A metal meets n-type silicon at 300 K, with a fixed barrier $\phi_B$. In equilibrium the Fermi level is flat, so the potential step is $V_{bi}=(\phi_B+\zeta)/q$, where $\zeta$ is the height of the Fermi level above the bulk conduction-band edge. The curves therefore show how far $\zeta$ must move to hold $n$ electrons, for rigid parabolic bands and non-interacting electrons.

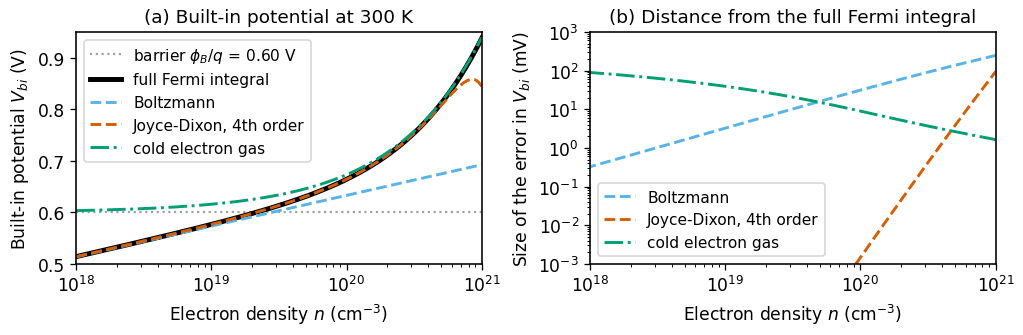

**Dilute side.** States are mostly empty, so $n\propto e^{\zeta/kT}$. On the logarithmic axis the black curve starts as a straight line, rising $(kT/q)\ln 10\approx 60$ mV per decade.

**Dense side.** Low states are full, and new electrons must go higher. A parabolic band holds $n\propto\zeta^{3/2}$ below $\zeta$, so $\zeta\propto n^{2/3}$: black bends upward and joins teal.

**What the slope gives.** Within silicon of varying doping, drift and diffusion cancel in equilibrium. This fixes the ratio of diffusion coefficient to mobility:

$$\frac{D}{\mu}=\frac{dV_{bi}}{d\ln n}\;\to\;\frac{2}{3}\,\frac{\zeta}{q}\quad\text{(dense side)}.$$

At the right edge of (a), read the height of black above the dotted line and take two thirds. You should get about 0.23 V, nearly nine times the dilute value $kT/q$. The orange curve, a truncated series, slopes downward there and would make $D/\mu$ negative.